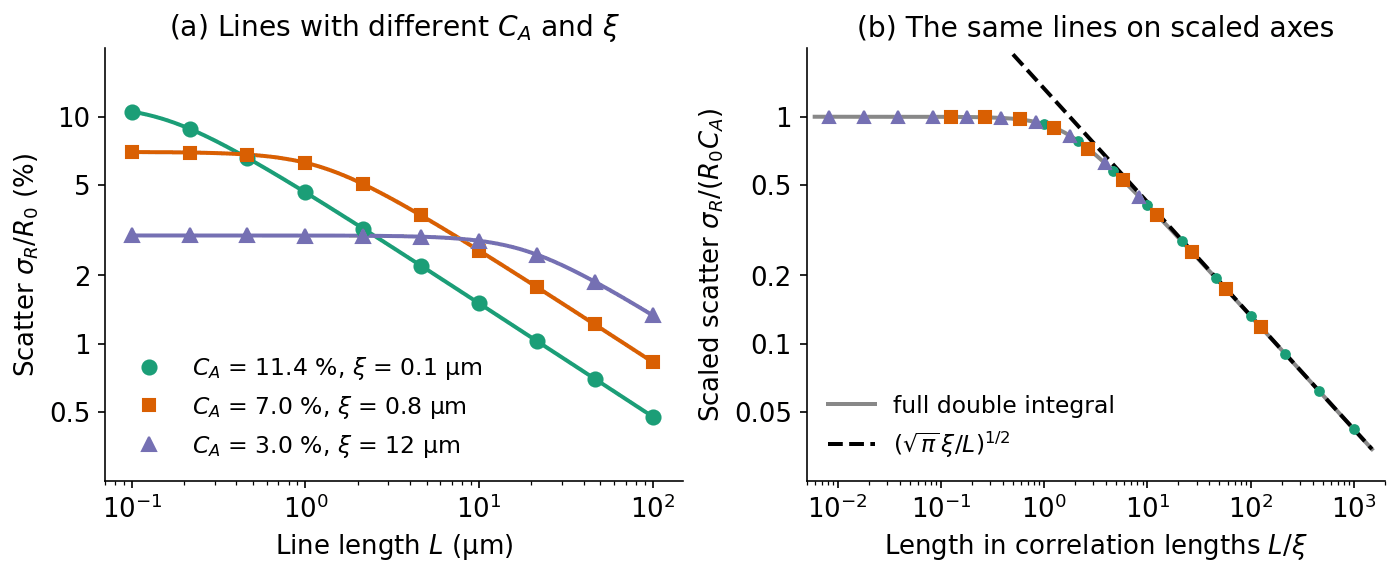

**Examiner:** These are calculated metal lines of uniform resistivity whose cross-section wanders slowly and at random along the length. $C_A$ is the standard deviation of the cross-sectional area divided by its mean. The correlation between two places a distance $x$ apart falls as $e^{-x^2/\xi^2}$. $R_0$ is the resistance of a line with the mean width and height, and $\sigma_R$ is the standard deviation between lines made alike, to first order in the deviations. Compare the left and right edges of panel (a).

**Student:** The order is reversed. The circles start at the top and end at the bottom; the triangles do the opposite.

**Examiner:** What sets the left-hand order?

**Student:** A line much shorter than $\xi$ has nearly the same cross-section from end to end. One line is thin throughout, the next thick throughout, so the resistance inherits the full scatter of the area, $C_A$. The triangles and squares start on that plateau. The circles start slightly below their 11.4 %, because there $L$ already equals $\xi$.

**Examiner:** And in a long line?

**Student:** The slices are in series, so thin and thick stretches partly cancel. With $N$ independent stretches, the scatter is $C_A/\sqrt N$. A stretch is one correlation length, so $N=L/\xi$.

**Examiner:** Test that in panel (b), at $L/\xi=100$.

**Student:** I would expect $1/\sqrt{100}=0.1$. But the circle there is clearly above the 0.1 tick, at about 0.13. So my count is wrong: $N=1/0.13^2\approx59$, and each stretch is $100/59\approx1.7$ correlation lengths long.

**Examiner:** Where does that length come from?

**Student:** From the correlation itself. Each place shares its deviation with neighbours on both sides, in proportion to the correlation. Adding up those shares gives the area under the correlation curve:

$$\ell=\int_{-\infty}^{\infty}e^{-x^2/\xi^2}\,dx=\sqrt\pi\,\xi\approx1.77\,\xi .$$

So $N=L/\ell$, and for long lines

$$\frac{\sigma_R}{R_0}\simeq C_A\sqrt{\frac{\sqrt\pi\,\xi}{L}} .$$

That is the dashed line.

**Examiner:** Then explain the right-hand order in panel (a).

**Student:** At a given length, what counts is $C_A\sqrt\xi$. With $C_A$ in per cent and $\xi$ in micrometres, that is 10.4 for the triangles, 6.3 for the squares and 3.6 for the circles. The triangles have the most uniform area, but their deviations persist so far that even 100 µm holds only a few independent stretches.

**Examiner:** Predict where the circles' curve crosses the triangles'.

**Student:** I take the triangles to be still on their plateau, at 3.0 %, and the circles to be on their slope already. Then

$$11.4\sqrt{\frac{1.77\times0.1}{L}}=3.0,\qquad L=0.177\times\left(\frac{11.4}{3.0}\right)^2\approx2.6\ \text{µm}.$$

In the panel, the circle just above 2 µm is still slightly higher than its triangle. At the next pair of markers the order has changed. The crossing is where it should be.

**Examiner:** Now a new case. Suppose a process gives very short lines that scatter by 4 %, and 200 µm lines that scatter by 1 %, all of it from the cross-section. Find $\xi$, assuming the same form of correlation.

**Student:** The short lines give $C_A=4\,\%$. The long ones then have a scaled scatter of 0.25. In panel (b) I go across at that height, between the 0.2 and 0.5 ticks, until I meet the grey curve, and then down to the axis. Dividing 200 µm by the number I find there gives $\xi\approx7$ µm.

**Examiner:** What scatter do you expect for 10 µm lines from this process?

**Student:** Now $L/\xi\approx1.4$, on the bend. The dashed line would give a scaled scatter above 1, hence more than 4 %, and averaging can't make a line more variable than its own cross-section. The grey curve is just under 0.9 there, so I expect about 3.5 %.

**Examiner:** The designer wants 0.5 %. How long must the line be?

**Student:** The 200 µm lines are well down the slope, where halving the scatter takes four times the length: 800 µm.

**Examiner:** Someone now tells you that the correlation in this process decays as $e^{-|x|/\xi}$ instead. Which of your answers survive?

**Student:** The area under that curve is $2\xi$, not $\sqrt\pi\,\xi$, so my $\xi$ must change. The 800 µm survives. The measured scatter still fixes the area $\ell$ at about 12 or 13 µm, and this correlation, too, has died out well within 200 µm. From there on, $N=L/\ell$ holds as before, and four times the length still halves the scatter. The 10 µm answer has to be recalculated, because on the bend the shape itself matters.

**Examiner:** So which extra lines would you make to learn about the shape?

**Student:** Several lengths around 10 µm. The plateau gives me $C_A$, the slope gives me $\ell$, and the way one turns into the other holds the rest.